# The partial waves of a Gaussian geminal

**Premises and conventions.** Two electrons have position vectors $\mathbf r_1$ and $\mathbf r_2$, measured from a fixed nucleus that is also the centre of the expansion. Their distances $r_1$ and $r_2$ from it are positive, the angle between the vectors is $\theta$, and $x=\cos\theta$. Lengths are in bohr, $a_0$, and Gaussian exponents in $a_0^{-2}$. The geminal is $G=\exp(-g r_{12}^2)$, with $r_{12}=|\mathbf r_1-\mathbf r_2|$ and a real exponent $g>0$.

The Legendre polynomials are normalised by $P_l(1)=1$. They form a complete set on $-1\le x\le1$, obey $|P_l|\le1$ there, and satisfy

$$\frac12\int_{-1}^{1}P_lP_{l'}\,dx=\frac{\delta_{ll'}}{2l+1},\qquad DP_l=l(l+1)P_l,\qquad D=-\frac{d}{dx}(1-x^2)\frac{d}{dx}.\tag{1}$$

The comments below prove the expansion

$$e^{-g r_{12}^2}=e^{-g(r_1^2+r_2^2)}\sum_{l=0}^{\infty}(2l+1)\,i_l(z)\,P_l(\cos\theta),\qquad z=2g\,r_1r_2,\tag{2}$$

in which $i_l$ is the modified spherical Bessel function of the first kind, and then determine how far in $l$ its terms reach.

**1. On the single variable $z$.** The law of cosines, $r_{12}^2=r_1^2+r_2^2-2r_1r_2x$, splits the exponent into a radial part and a part linear in $x$:

$$G=e^{-g(r_1^2+r_2^2)}\,e^{zx}.\tag{3}$$

The first factor does not depend on the angle and multiplies all partial waves alike. Their relative sizes therefore depend on $g$, $r_1$ and $r_2$ through the dimensionless product $z$ alone. A small exponent at large radii has the same angular shape as a large exponent at small radii, provided the two values of $z$ agree.

**2. On why the coefficient is a Bessel function, and why it is positive.** By the orthogonality relation in (1), the coefficient of $(2l+1)P_l$ in $e^{zx}$ is

$$i_l(z)=\frac12\int_{-1}^{1}e^{zx}P_l(x)\,dx.\tag{4}$$

We take this as the definition of $i_l$. Direct integration gives $i_0=\sinh z/z$ and $i_1=(z\cosh z-\sinh z)/z^2$.

For general $l$, insert Rodrigues' formula, $P_l=(2^l\,l!)^{-1}(d/dx)^l(x^2-1)^l$, and integrate by parts $l$ times. The boundary terms vanish because $(x^2-1)^l$ has a zero of order $l$ at each end. Each step contributes a factor $-z$, and the $l$ minus signs turn $(x^2-1)^l$ into $(1-x^2)^l$:

$$i_l(z)=\frac{z^l}{2^{l+1}\,l!}\int_{-1}^{1}e^{zx}(1-x^2)^l\,dx.\tag{5}$$

The integrand is positive inside the interval, so $i_l(z)>0$ for every $l$ and every $z>0$. A single geminal thus contains all partial waves, and the sum in (2) does not terminate.

Now expand $e^{zx}$ in (5); its power series converges uniformly on the interval and may be integrated term by term. Odd powers of $x$ drop out. The even powers give Euler's beta integral,

$$\int_{-1}^{1}x^{2k}(1-x^2)^l\,dx=\frac{2^{l+1}\,l!\,(2k-1)!!}{(2l+2k+1)!!},$$

with the convention $(-1)!!=1$. Since $(2k-1)!!/(2k)!=1/(2^k k!)$,

$$i_l(z)=z^l\sum_{k=0}^{\infty}\frac{(z^2/2)^k}{k!\,(2l+2k+1)!!}.\tag{6}$$

This is the power series of $\sqrt{\pi/(2z)}\,I_{l+1/2}(z)$, where $I_\nu$ is the modified Bessel function, and so it justifies the name.

**3. On "faster than any power", and on the equals sign in (2).** All terms of (6) are positive, so the first term is a lower bound. The inequality $(2l+2k+1)!!\ge(2l+1)!!\,(2l+3)^k$ bounds the sum from above by an exponential series. Together these give

$$\frac{z^l}{(2l+1)!!}\le i_l(z)\le\frac{z^l}{(2l+1)!!}\,\exp\!\left(\frac{z^2}{4l+6}\right).\tag{7}$$

At fixed $z$ the exponential tends to 1 as $l\to\infty$, so $z^l/(2l+1)!!$ is the asymptotic form of the far tail.

Raising $l$ by one multiplies the $k$th term of (6) by $z/(2l+2k+3)$. This factor is largest for $k=0$, and therefore

$$\frac{i_{l+1}(z)}{i_l(z)}<\frac{z}{2l+3}.\tag{8}$$

For any fixed power $n$, successive members of the sequence $l^n i_l(z)$ have a ratio below $(1+1/l)^n z/(2l+3)$, which tends to zero. Hence $l^n i_l(z)\to0$: at fixed radii the coefficients fall faster than any power of $l$.

The same ratio test shows that $\sum_l(2l+1)i_l$ converges. Because $|P_l|\le1$, the Legendre series in (2) then converges absolutely and uniformly in $x$. Its sum is continuous and has the same Legendre coefficients as $e^{zx}$, so by completeness the two functions are equal. With (3), this proves (2).

**4. On whose angular momentum $l$ is, and how much of it there is.** For orthonormal spherical harmonics the addition theorem reads

$$(2l+1)P_l(\cos\theta)=4\pi\sum_{m=-l}^{l}Y_{lm}^*(\hat{\mathbf r}_1)\,Y_{lm}(\hat{\mathbf r}_2).\tag{9}$$

In the $l$th term each electron therefore has orbital angular momentum $l$ about the nucleus. The term is unchanged when both electrons are rotated together, so its total orbital angular momentum is zero. Products of orbitals with angular momenta up to $L$ are orthogonal to every term with $l>L$.

The share of a partial wave in the norm is found from the square of the function. By (1), the angular average of $e^{2zx}$ equals $\sum_l(2l+1)i_l(z)^2$, and by (4) it also equals $i_0(2z)$. The normalised weights at fixed radii are thus

$$w_l(z)=\frac{(2l+1)\,i_l(z)^2}{i_0(2z)},\qquad\sum_{l=0}^{\infty}w_l=1.$$

Their mean value of $l(l+1)$ is the expectation value of $D$ in the function $e^{zx}$. One integration by parts, in which the factor $1-x^2$ removes the boundary terms, gives

$$\sum_l l(l+1)\,w_l=\frac{z^2\int_{-1}^{1}(1-x^2)e^{2zx}\,dx}{\int_{-1}^{1}e^{2zx}\,dx}.$$

By (5), the integral in the numerator is $2i_1(2z)/z$ and the denominator is $2i_0(2z)$. For every $z>0$, then,

$$\sum_l l(l+1)\,w_l=z\,\frac{i_1(2z)}{i_0(2z)}=z\coth 2z-\frac12.\tag{10}$$

The mean behaves as $2z^2/3$ for $z\to0$ and approaches $z-\tfrac12$ for $z\to\infty$. It is smaller than $z$, because $x\le1$ in (4) implies $i_1<i_0$. If the waves with $l(l+1)\ge2z$ held half of the norm or more, the mean would be at least $z$. They therefore hold less than half, whatever the value of $z$.

**5. On where the Gaussian in $l$ comes from.** For large $z$ the factor $e^{zx}$ is concentrated near $x=1$. Substitute $x=1-t/z$ in (4) and define a scaled amplitude:

$$A_l(z)\equiv2z\,e^{-z}\,i_l(z)=\int_0^{2z}e^{-t}\,P_l\!\left(1-\frac tz\right)dt.\tag{11}$$

In particular $A_0=1-e^{-2z}$. To treat general $l$, write $P_l(1-2u)=\sum_k p_ku^k$. Legendre's equation in (1) gives the recursion $(k+1)^2p_{k+1}=-[l(l+1)-k(k+1)]\,p_k$, with $p_0=1$. Putting $u=t/(2z)$ yields

$$P_l\!\left(1-\frac tz\right)=\sum_{k=0}^{l}\frac{(-t)^k}{(k!)^2}\prod_{j=0}^{k-1}\left[\lambda-\frac{j(j+1)}{2z}\right],\qquad\lambda=\frac{l(l+1)}{2z},\tag{12}$$

where the empty product is 1.

Let $z\to\infty$ while $l$ varies so that $\lambda$ tends to a finite limit, for which we keep the same letter. For each fixed $k$ the product tends to $\lambda^k$. Every factor in it lies between 0 and $\lambda$, so the terms of (12) are bounded by those of a convergent series and the limit may be taken term by term:

$$P_l\!\left(1-\frac tz\right)\to\sum_{k=0}^{\infty}\frac{(-\lambda t)^k}{(k!)^2}=J_0\!\left(2\sqrt{\lambda t}\right),$$

with $J_0$ the ordinary Bessel function. The integrand of (11) is bounded in modulus by $e^{-t}$, so dominated convergence carries the limit under the integral. Using $\int_0^\infty e^{-t}t^k\,dt=k!$ in the absolutely convergent series, we find

$$A_l\to\sum_{k=0}^{\infty}\frac{(-\lambda)^k}{k!}=e^{-\lambda}.$$

The argument holds for every sequence along which $\lambda$ converges, so the convergence is uniform on bounded ranges of $\lambda$. The result, with the premise that was used, is

$$i_l(z)\simeq\frac{e^z}{2z}\exp\!\left[-\frac{l(l+1)}{2z}\right]\qquad\left(z\to\infty,\ \ \frac{l(l+1)}{2z}\ \text{bounded}\right).\tag{13}$$

The sign $\simeq$ means that the ratio of the two sides tends to 1.

The growing factor $e^z$ combines with the radial factor of (2), since $-g(r_1^2+r_2^2)+z=-g(r_1-r_2)^2$. Under the premise of (13), the coefficient of $(2l+1)P_l$ in the geminal is

$$\frac{e^{-g(r_1-r_2)^2}}{4g\,r_1r_2}\exp\!\left[-\frac{l(l+1)}{4g\,r_1r_2}\right].$$

**6. On "angular momenta up to about $\sqrt{2z}$".** According to (13), the amplitude $i_l$ has dropped to $1/e$ of $i_0$ when $l(l+1)=2z$. For large $z$ this happens at

$$l_c\simeq\sqrt{2z}=2\sqrt{g\,r_1r_2}.\tag{14}$$

To find how much of the norm lies beyond this point, express the weights through (11) and use $i_0(2z)=e^{2z}(1-e^{-4z})/(4z)$:

$$w_l=\frac{(2l+1)\,A_l^2}{z\,(1-e^{-4z})}\simeq\frac{2l+1}{z}\,e^{-l(l+1)/z}.$$

The interval from $l^2/z$ to $(l+1)^2/z$ has length $(2l+1)/z$ and contains the point $l(l+1)/z$. The sum of the weights from $l=0$ to $L$ is therefore a Riemann sum for $\int e^{-v}dv$ between 0 and $(L+1)^2/z$, and its mesh shrinks to zero if $z\to\infty$ with that upper limit bounded. Subtracting the integral from the total weight 1 gives

$$\sum_{l>L}w_l\simeq\exp\!\left[-\frac{(L+1)^2}{z}\right].\tag{15}$$

In this limit the waves beyond $l_c$ hold the fraction $e^{-2}$ of the norm, or 13.5 percent. The number $l_c$ thus measures the width of the distribution. To leave out no more than a fixed fraction $\varepsilon$ of the norm at large $z$, the expansion has to run to $L\simeq\sqrt{z\ln(1/\varepsilon)}$.

**7. On the order of the limits.** Equation (13) lets $z$ grow with $\lambda$ bounded, whereas comment 3 lets $l$ grow at fixed $z$. The two limits give different laws. The number $(2l+1)!!$ is a product of $l$ factors from 3 to $2l+1$, so (7) implies $i_l\ge[z/(2l+1)]^l$. Hence

$$\ln\frac{A_l}{e^{-\lambda}}\ge\ln 2z-z+l\ln\frac{z}{2l+1}+\frac{l(l+1)}{2z}.$$

At fixed $z$ the last term grows as $l^2$ and outweighs the preceding one, whose magnitude grows as $l\ln l$. The ratio of the true amplitude to the Gaussian form therefore increases without bound. The far tail follows the factorial law (7), which is faster than any power of $l$ and slower than the Gaussian in (13).

**8. On what the fast decay implies for the cusp.** By Kato's cusp condition, a singlet eigenfunction of the Coulomb Hamiltonian that is nonzero where the electrons meet contains a term linear in $r_{12}$. On the sphere $r_1=r_2=r$ we have $r_{12}=rs$, with $s=\sqrt{2-2x}$. Let $c_l=\tfrac12\int_{-1}^1 sP_l\,dx$ be the analogue of (4) for $s$.

From $ds/dx=-1/s$ and $1-x^2=s^2-s^4/4$ it follows that

$$Ds=\frac34\,s-\frac1s.$$

The Legendre generating function gives $\tfrac12\int_{-1}^1(1-2x\tau+\tau^2)^{-1/2}P_l\,dx=\tau^l/(2l+1)$ for $0<\tau<1$. Since $1-2x\tau+\tau^2\ge\tau s^2$ and $1/s$ is integrable, dominated convergence permits $\tau\to1$, so that $\tfrac12\int_{-1}^1 s^{-1}P_l\,dx=1/(2l+1)$.

Project the equation for $Ds$ on $P_l$, and move $D$ onto $P_l$ by two integrations by parts. The boundary terms vanish because $(1-x^2)/s$ and $(1-x^2)s$ vanish at both ends. This leaves $l(l+1)c_l=\tfrac34c_l-1/(2l+1)$, or

$$c_l=-\frac{4}{(2l-1)(2l+1)(2l+3)}.\tag{16}$$

These coefficients fall as $l^{-3}$. Those of a finite linear combination of Gaussian geminals fall faster than any power, by comment 3. On the sphere $r_1=r_2$, the difference between $r_{12}$ and any such combination therefore retains the full $l^{-3}$ tail of $r_{12}$ as $l\to\infty$.

**9. On integrating over the radii.** The weights $w_l(z)$ refer to fixed radii, while a pair function extends over all values of $z$. To see the effect, multiply the geminal by a Gaussian envelope with exponent $a>0$, which makes it square-integrable:

$$\Psi(\mathbf r_1,\mathbf r_2)=e^{-a(r_1^2+r_2^2)}\,G=e^{-b(r_1^2+r_2^2)+2g\,\mathbf r_1\cdot\mathbf r_2},\qquad b=a+g.\tag{17}$$

Let $W_l$ be the share of the $l$th partial wave in the full six-dimensional norm. It is the average of $w_l(2gr_1r_2)$ over the radial probability distribution of $\Psi$, and it can be obtained without integrating any Bessel function.

Let $\mathcal R$ be the rotation through an angle $\varphi$ about the polar axis, and define the overlap

$$S(\varphi)=\iint\Psi(\mathbf r_1,\mathbf r_2)\,\Psi(\mathbf r_1,\mathcal R\mathbf r_2)\,d^3r_1\,d^3r_2.$$

By (2) and (9), $\Psi$ is a sum of mutually orthogonal terms labelled by $l$ and $m$. The $2l+1$ terms with a given $l$ have the same radial factor, so each holds the share $W_l/(2l+1)$. The rotation multiplies $Y_{lm}(\hat{\mathbf r}_2)$ by $e^{im\varphi}$, and therefore

$$\frac{S(\varphi)}{S(0)}=\sum_{m=-\infty}^{\infty}e^{im\varphi}\sum_{l\ge|m|}\frac{W_l}{2l+1}.\tag{18}$$

The overlap is also a Gaussian integral, with exponent $-2b(r_1^2+r_2^2)+2g\,\mathbf r_1\cdot(\mathbf r_2+\mathcal R\mathbf r_2)$. Completing the square and integrating over $\mathbf r_1$ leaves

$$\left(\frac{\pi}{2b}\right)^{3/2}\exp\!\left[-2br_2^2+\frac{g^2}{2b}\,|\mathbf r_2+\mathcal R\mathbf r_2|^2\right].\tag{19}$$

If $r_\parallel$ and $r_\perp$ are the components of $\mathbf r_2$ along and across the axis, then $|\mathbf r_2+\mathcal R\mathbf r_2|^2=4r_\parallel^2+4r_\perp^2\cos^2(\varphi/2)$. One parallel and two perpendicular Gaussian integrations give

$$S(\varphi)=\frac{\pi^3}{8\beta\,[\,b^2-g^2\cos^2(\varphi/2)\,]},\qquad\beta=\sqrt{b^2-g^2}=\sqrt{a(a+2g)}.$$

At $\varphi=0$, expression (19) is proportional to the one-electron density, $\exp(-2\beta^2r_2^2/b)$. The mean square radius of either electron is accordingly $\langle r^2\rangle=3b/(4\beta^2)$.

Now introduce

$$p=\frac{b-\beta}{b+\beta},\qquad0<p<1,$$

so that $g^2/b^2=4p/(1+p)^2$. With $2\cos^2(\varphi/2)=1+\cos\varphi$, the ratio of overlaps becomes

$$\frac{S(\varphi)}{S(0)}=\frac{(1-p)^2}{1-2p\cos\varphi+p^2}=\frac{1-p}{1+p}\sum_{m=-\infty}^{\infty}p^{|m|}e^{im\varphi}.\tag{20}$$

The last equality follows by summing the geometric series for $m\ge0$ and for $m<0$. Equate the Fourier coefficients of (18) and (20), and subtract the equation for $m=l+1$ from that for $m=l$. A single term of the sum over $l$ survives:

$$W_l=\frac{(1-p)^2}{1+p}\,(2l+1)\,p^{\,l}.\tag{21}$$

The geometric series and its derivative give $\sum_{l\ge n}(2l+1)p^l=p^n[(2n+1)-(2n-1)p]/(1-p)^2$. For $n=0$ this confirms that the $W_l$ add up to 1. For $n=L+1$ it gives the share of the norm beyond $L$:

$$T_L=\sum_{l>L}W_l=\frac{(2L+3)-(2L+1)p}{1+p}\;p^{L+1}.\tag{22}$$

At fixed radii, (8) gives $w_{l+1}/w_l<z^2/[(2l+1)(2l+3)]$, which tends to zero. After the radial integration, $W_{l+1}/W_l$ tends to the positive constant $p$. The average over the radii has changed a factorial decay into a geometric one, which is still faster than any power of $l$.

**10. The numbers for a diffuse geminal in H⁻.** Take (17) as one spatial basis function for the singlet state of H⁻, with $g$ = 0.05 $a_0^{-2}$ and an assumed envelope exponent $a$ = 0.04 $a_0^{-2}$. The results that depend on $a$ belong to this model function. It has $\beta$ = 0.0748 $a_0^{-2}$, $p$ = 0.0920 and a root-mean-square radius of 3.47 $a_0$.

First place both electrons far out, at $r_1=r_2$ = 10 $a_0$. Then $z$ = 10 and $\sqrt{2z}$ = 4.47, and the mean of $l(l+1)$ from (10) is 9.50. The scaled amplitude (11) compares with its limiting form as follows.

| $l$ | $A_l(z)$ | $\exp[-l(l+1)/(2z)]$ |
|---|---|---|
| 0 | 1.00 | 1 |
| 2 | 0.730 | 0.741 |
| 4 | 0.355 | 0.368 |
| 6 | 0.119 | 0.122 |
| 10 | 0.00496 | 0.00409 |
| 20 | 2.15 × 10⁻⁸ | 7.58 × 10⁻¹⁰ |

In the rows up to $l=6$ the two columns agree to within 5 percent. The row $l=4$ has $l(l+1)=2z$ and marks the $1/e$ point of comment 6. The waves beyond it hold the fraction 0.0765 of the norm at these radii, for which (15) gives 0.0821. At $l=20$ the true amplitude exceeds the Gaussian form by a factor of 28, in line with comment 7.

The angular momentum $l$ is varied continuously in the figure, at fixed $z$ = 10, to compare the exact amplitude $A_l$ with the Gaussian form from (13) and with the factorial law, the lower bound in (7) multiplied by $2z\,e^{-z}$. The Gaussian follows the amplitude well past $l_c$ but then falls too quickly. The factorial law lies far too low at small $l$ and approaches the exact curve from below in the far tail.

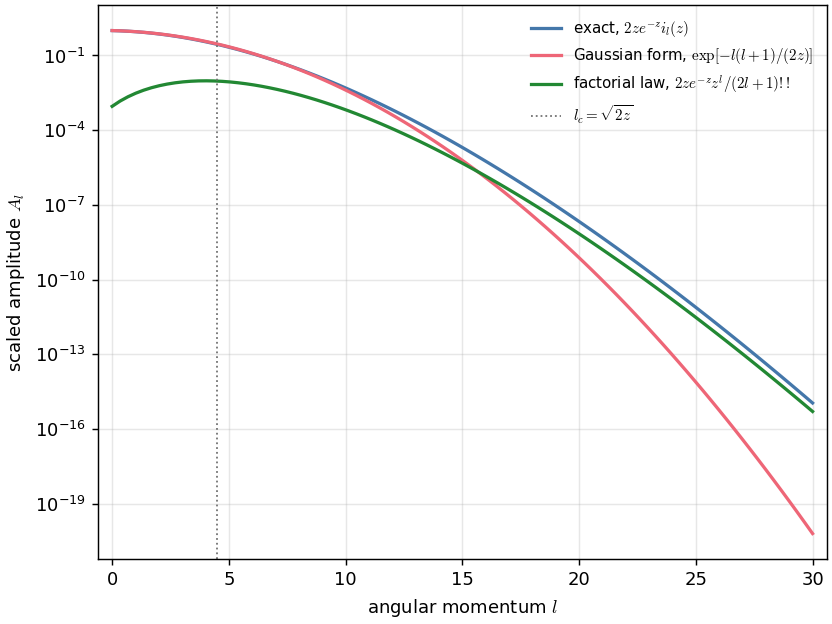

Next place both electrons at the root-mean-square radius, where $z$ = 1.21, and compare the weights there with the integrated weights (21) and the remainders (22).

| $l$ | $w_l$ at the root-mean-square radius | $W_l$ | $T_l$ |
|---|---|---|---|
| 0 | 0.693 | 0.755 | 0.245 |
| 1 | 0.281 | 0.208 | 0.0366 |
| 2 | 0.0251 | 0.0320 | 0.00467 |
| 3 | 9.97 × 10⁻⁴ | 0.00412 | 5.48 × 10⁻⁴ |
| 4 | 2.23 × 10⁻⁵ | 4.87 × 10⁻⁴ | 6.14 × 10⁻⁵ |
| 5 | 3.21 × 10⁻⁷ | 5.48 × 10⁻⁵ | 6.66 × 10⁻⁶ |
| 6 | 3.22 × 10⁻⁹ | 5.96 × 10⁻⁶ | 7.06 × 10⁻⁷ |

The $s$ and $p$ waves together hold 96.3 percent of the norm of the model function. At $l=6$ the integrated weight is 1900 times the weight at the root-mean-square radius. To leave out less than 1 × 10⁻⁶ of the norm, the expansion at that radius must run to $L=4$, and the expansion of the whole pair function must run to $L=6$.